AXIAL LENGTH OF AN AMMONIUM CHLORIDE PLUG: RESPONSE TO CHANGED EXHAUST CONDITIONS

QUESTION

A model exhaust line of a nitride hydride vapour epitaxy reactor carries HCl and excess NH₃ in a carrier gas at a total pressure P = 20 kPa. The total molar flow is F = 0.002 mol/s. Before any deposit forms, the partial pressures are p₀ = 100 Pa for HCl and n₀ = 2000 Pa for NH₃. The gas reaches its dew point T₀ = 480 K at x = 0 and cools downstream at G = −dT/dx = 2 K/cm. The enthalpy of NH₄Cl(s) → NH₃(g) + HCl(g) is assumed to be H = 170 kJ/mol, independent of temperature.

Predict how the plug responds to each change below, first by reasoning and then by calculation. Each change starts from the original state.

A. The cooling gradient is doubled, with T₀ still reached at x = 0.
B. The total pressure is halved at fixed mole fractions and fixed F.
C. The HCl partial pressure is doubled at fixed n₀, P and F.
D. The NH₃ partial pressure is lowered to that of HCl, at fixed p₀, P and F.
E. The total molar flow is doubled at fixed composition and pressure.
F. After change D, the gradient is adjusted to restore the original onset length. Find the gradient.

Premises. The gases are ideal, the solid is pure, and gas and solid are in local equilibrium wherever solid forms. The solid stays where it forms. Transport is by axial convection, and each cross-section has one temperature. The line imposes the linear profile T = T₀ − Gx on both sides of x = 0; apart from the stated changes of G, this profile is fixed. The total molar flow and pressure are taken as constant along the line, so the removal of gas by deposition is left out of these two totals.

SOLUTION

1. The length that responds

Let p and n be the local partial pressures of HCl and NH₃. Where solid is present,

p n = K(T), with d ln K/dT = H/(RT²).

Each NH₄Cl unit removes one HCl and one NH₃. With constant F and P, the difference n − p therefore keeps its inlet value, and dn = dp. Differentiating ln p + ln n = ln K gives

(1 + p/n) d ln p = d ln K.

With dT = −G dx this becomes

d ln p/dx = −(HG/RT²) / (1 + p/n).

Define the onset length ℓ as p₀ divided by the initial fall of p per unit distance. With the ammonia ratio r = n₀/p₀,

ℓ = L (1 + 1/r), where L = RT₀²/(HG).

For r → ∞ the ammonia pressure stays at n₀ and ℓ becomes L. In that limit p follows K:

p = p₀ exp[−(x/L)/(1 − Gx/T₀)].

At the other end, r = 1, both gases are depleted together, p = √K, and ℓ = 2L.

The deposition rate per unit length, in moles of NH₄Cl, is

w = −(F/P) dp/dx, so that at the onset w₀ = F p₀/(P ℓ).

This is the highest rate along the plug. To show it, write w as proportional to [pn/(p + n)]/T². The bracket obeys

d ln[pn/(p + n)]/d ln K = 1 − 2pn/(p + n)² ≥ 1/2,

because pn ≤ (p + n)²/4. Hence w falls as the gas cools whenever H > 4RT, a condition met in every case below.

2. The span that holds a chosen fraction of the deposit

After a fraction f of the HCl has been deposited, p = p₀(1 − f) and n = p₀(r − f). The equilibrium product has then fallen by the factor (1 − f)(1 − f/r). Define

λ = −ln[(1 − f)(1 − f/r)] and ε = RT₀/H.

The integrated equilibrium law gives 1/T = 1/T₀ + (R/H)λ. Inserting T = T₀ − Gx yields the distance from the onset:

x_f = Lλ/(1 + ελ).

The fraction f = 0.9 is used throughout.

3. Response of the dew point and the onset length

Let q be the new inlet product of the two partial pressures divided by the old one. At the dew point this product equals K, hence

T₀′ = T₀/(1 − ε ln q).

The onset moves by Δx = (T₀ − T₀′)/G when the temperature profile is unchanged. A positive Δx is downstream.

The ratio of onset lengths is therefore

ℓ′/ℓ = (G/G′) × (1 − ε ln q)⁻² × (1 + 1/r′)/(1 + 1/r).

The three factors describe cooling, dew point and ammonia excess. To first order in ε, the middle factor is exp(2ε ln q). This form supplies the estimates made by reasoning.

4. The original state

The inputs give r = 20 and ε = 0.0235. The large-excess length is L = 5.63 cm, and the finite ammonia ratio raises the onset length to ℓ = 5.92 cm. The chosen fraction of the deposit lies within x_f = 12.5 cm. The onset rate is w₀ = 1.69 × 10⁻⁴ mol/(m s).

5. Answers

A. Gradient doubled

Reasoning: The composition is unchanged, so the dew point and the ammonia ratio are unchanged. The same temperature drop now occupies half the distance. The plug must be half as long, and the onset rate must double because the same HCl supply is deposited over half the length.

Calculation: ℓ = 2.96 cm and x_f = 6.27 cm. The onset stays at x = 0, and w₀ = 3.38 × 10⁻⁴ mol/(m s).

B. Total pressure halved

Reasoning: Both partial pressures halve, so q = 1/4. The gas must cool further before solid forms, and the onset moves downstream. At the lower temperature K falls by a larger fraction per kelvin, because d ln K/dT = H/(RT²). The plug is therefore shorter. The ammonia ratio does not change, and the estimate is ℓ′/ℓ ≈ exp(−2ε ln 4) = 0.937.

Calculation: The dew point becomes 464.9 K and the onset moves 7.56 cm downstream. The onset length is 5.55 cm, a ratio of 0.938. The HCl molar flow is unchanged, so the shorter length raises w₀ to 1.80 × 10⁻⁴ mol/(m s). The halved pressure thus moves the plug by more than it changes its onset length.

C. HCl doubled

Reasoning: Now q = 2. The dew point rises and the onset moves upstream, into hotter gas. Two effects lengthen the plug: T₀² increases, and the ammonia ratio halves, so that ammonia is depleted by a larger fraction. The estimate is

ℓ′/ℓ ≈ exp(2ε ln 2) × (1 + 2/r)/(1 + 1/r) = 1.08.

The HCl supply doubles while the length grows, so the onset rate rises by less than a factor of 2.

Calculation: The dew point becomes 487.9 K and the onset moves 3.97 cm upstream. The onset length is 6.40 cm, a ratio of 1.08. The onset rate is 3.12 × 10⁻⁴ mol/(m s), which is 1.85 times the original.

D. Ammonia lowered to the HCl level

Reasoning: Two effects oppose each other. With r′ = 1, each removed HCl takes away an equal fraction of the ammonia. A given fall of K is then shared equally between ln p and ln n, which lengthens the plug by the factor 2/(1 + 1/r). But q = 1/r, so the dew point falls, which shortens the plug through T₀². The estimate is

ℓ′/ℓ ≈ exp(−2ε ln r) × 2/(1 + 1/r) = 1.65.

The lengthening prevails, but the plug does not become twice as long.

Calculation: The dew point becomes 448.5 K and the onset moves 15.8 cm downstream. The onset length is 9.84 cm, a ratio of 1.66. With the HCl supply unchanged, the onset rate falls to 1.02 × 10⁻⁴ mol/(m s). Using L = RT₀²/(HG) at the new dew point without the factor 1 + 1/r′ would give half the correct onset length.

E. Total molar flow doubled

Reasoning: Local equilibrium fixes p at each temperature, and the imposed profile fixes the temperature at each position. The flow F therefore does not enter ℓ, x_f or the dew point. It enters w as a factor.

Calculation: The onset length remains 5.92 cm, and the onset rate doubles to 3.38 × 10⁻⁴ mol/(m s). The plug grows twice as fast at every position without becoming longer.

F. Gradient that restores the onset length after change D

Reasoning: At the dew point reached in D, ℓ is inversely proportional to G. The plug in D is too long, so the gradient must be raised by the ratio found there.

Calculation: G′ = G ℓ_D/ℓ = 3.33 K/cm, where ℓ_D is the onset length in D. The HCl supply and the onset length are then both the original ones, so the onset rate also returns to 1.69 × 10⁻⁴ mol/(m s).

6. Summary of changes A to E

Columns: change | dew point in K | onset shift in cm, positive downstream | ℓ in cm | x_f in cm | w₀ relative to the original

Original | 480 | 0 | 5.92 | 12.5 | 1
A | 480 | 0 | 2.96 | 6.27 | 2
B | 464.9 | 7.56 | 5.55 | 11.8 | 1.07
C | 487.9 | −3.97 | 6.40 | 13.2 | 1.85
D | 448.5 | 15.8 | 9.84 | 20.6 | 0.601
E | 480 | 0 | 5.92 | 12.5 | 2

The estimates of ℓ′/ℓ in B, C and D agree with the calculated ratios within one percent. All lengths and rates are results of the model with the assumed enthalpy H.

The HCl pressure starts to fall upstream of the original onset in C and downstream of it in B and D; the fall is steepest in A and most gradual in D. Each curve gives the local HCl partial pressure divided by its inlet value for that case, with H = 170 kJ/mol, T = 480 K at x = 0 and G = 2 K/cm, doubled only in A. The horizontal line marks the level at which the fraction f = 0.9 of the HCl has been deposited.

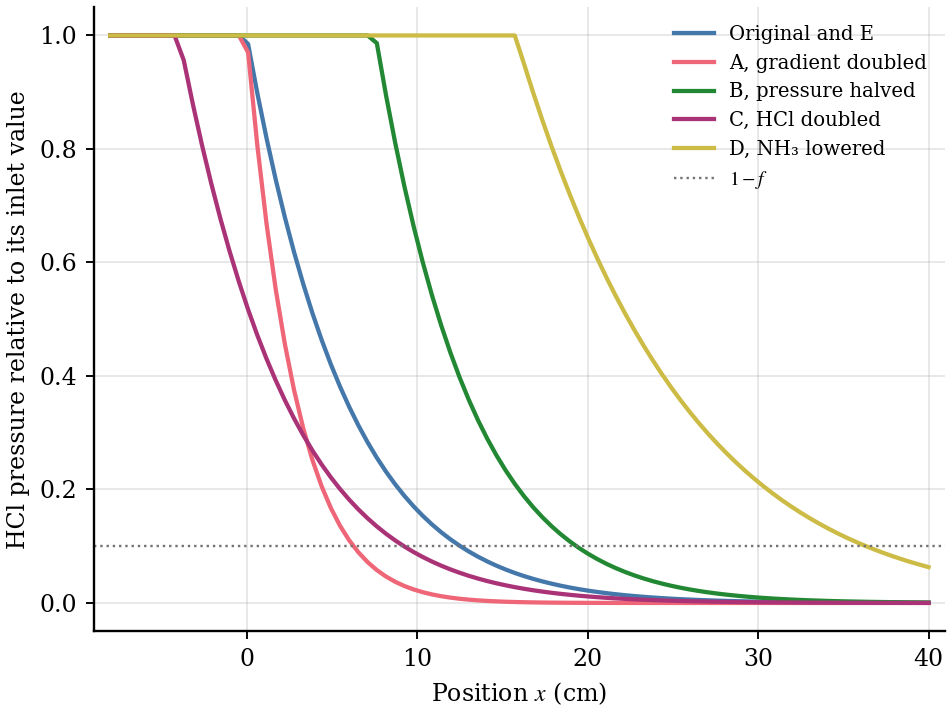

